RADIAL CLEANING PROFILE UNDER A ROLLER BRUSH

Statement

A wafer turns at constant speed about its centre. A brush touches it in a straight strip of width b, fixed in space, whose centre line passes through the rotation axis and which spans the whole wafer. Particles stay at their radius r until removed, and none return. In contact they are removed at first order with a rate constant k that is the same at every radius; out of contact they are not removed. After a time t equal to a whole number of half-turns, the surviving fraction is

N(r)/N₀ = exp[−k t φ(r)],

where φ is the fraction of time spent in contact:

φ(r) = 1 for r ≤ b/2,
φ(r) = (2/π) arcsin(b/(2r)) for r > b/2.

Model system

A gallium arsenide wafer of diameter 150 mm turns at 1 revolution per second for 60 s, which is 120 half-turns. The soft brush has an assumed strip width b = 10 mm and an assumed rate constant k = 0.1 s⁻¹, so k t = 6. The initial particle density N₀ is uniform. The quantity sought is the mean surviving fraction in the central disc r ≤ b/2.

Wrong attempt (the result below is false)

(1) A point at radius r has distance r |sin θ| from the centre line of the strip, where θ is its angle from that line. It enters or leaves contact where |sin θ| = b/(2r).

(2) The half-angle of contact is therefore α = b/(2r).

(3) Each turn contains two contact arcs of angle 2α, so the contact fraction is ψ(r) = 4α/(2π) = b/(πr).

(4) The surviving fraction is exp[−k t b/(πr)]. Averaging over the area of the central disc, with u = 2r/b, gives

mean = 2 ∫₀¹ u exp[−2kt/(πu)] du = 0.00681. (WRONG)

Symptom

At r = b/4 the attempt gives ψ = 4/π, a contact time longer than the cleaning time. The surviving fraction there comes out as 4.81 × 10⁻⁴. No point can be in contact for longer than t, so no surviving fraction can lie below exp(−kt) = 0.00248. The attempt breaks this bound wherever r < b/π, that is, within 3.18 mm of the centre.

Faulty line

Line (2) replaces arcsin(b/(2r)) by its argument. With x = b/(2r), the series arcsin x = x + x³/6 + … justifies this for x ≪ 1, which means r ≫ b/2. The central disc has x ≥ 1. For x > 1 the equation |sin θ| = x has no real solution: the point never crosses the edge of the strip, and contact is continuous.

Mended derivation

Contact requires r |sin θ| ≤ b/2.

For r ≤ b/2 this holds at every θ, so φ = 1.

For r > b/2 it holds within an angle α = arcsin(b/(2r)) on either side of θ = 0 and of θ = π. The two arcs have total angle 4α. Since θ advances uniformly, φ = 4α/(2π) = (2/π) arcsin(b/(2r)). At r = b/2 this equals 1, so the two branches join continuously.

Let χ = 1 in contact and χ = 0 otherwise. The removal law is dN/dt = −k χ(t) N, hence

N/N₀ = exp[−k ∫₀ᵗ χ(t′) dt′].

A half-turn changes sin θ to −sin θ and leaves the contact condition unchanged, so χ repeats every half-turn. Over a whole number of half-turns the integral equals φ t, which proves the statement.

Every point of the central disc has φ = 1. Its mean surviving fraction is therefore

exp(−kt) = 0.00248.

Size of the error

For the central disc the wrong mean is 2.75 times the correct one. The excess combines two errors of opposite sign: the attempt leaves too few particles for r < b/π and too many for b/π < r ≤ b/2.

The wrong curve rises through the constant correct level exp(−kt) at r = b/π and keeps rising to the edge of the central disc. Both surviving fractions are plotted against radius within the disc, for b = 10 mm and k t = 6. At the edge, r = b/2, the attempt gives 8.85 times the correct fraction.

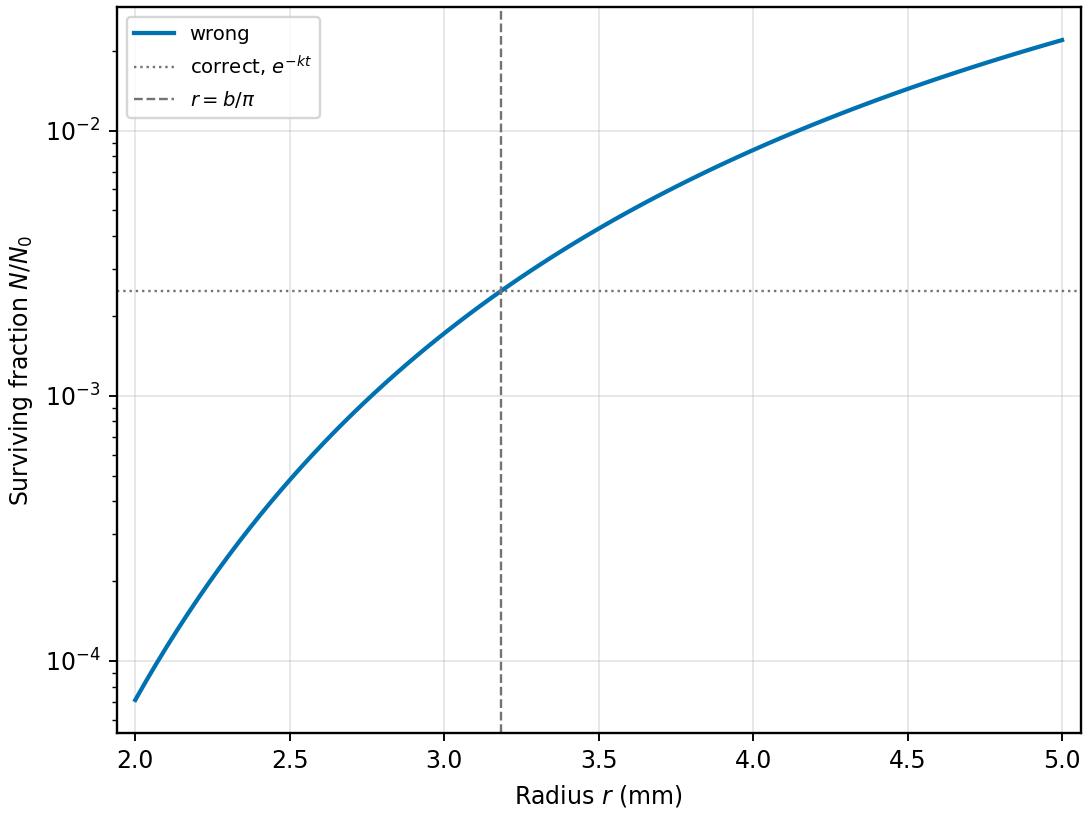

Outside the disc it also leaves too many. The derivative of arcsin x is 1/√(1 − x²), which exceeds 1 for 0 < x < 1, so arcsin x > x and ψ < φ. The series gives φ − ψ = x³/(3π) + …, so to leading order the error in the contact fraction falls as 1/r³.

Surviving fractions in the model system:

r (mm) | wrong | correct | wrong/correct
2.50 | 4.81 × 10⁻⁴ | 0.00248 | 0.194
5 | 0.0219 | 0.00248 | 8.85
10 | 0.148 | 0.135 | 1.09
75 | 0.775 | 0.775 | 1.0002

At r = b/2 the ratio is exp[kt(1 − 2/π)], the largest for any radius: inside the disc ψ falls as r grows while φ stays at 1, and outside it φ − ψ = (2/π)(arcsin x − x) decreases as x decreases.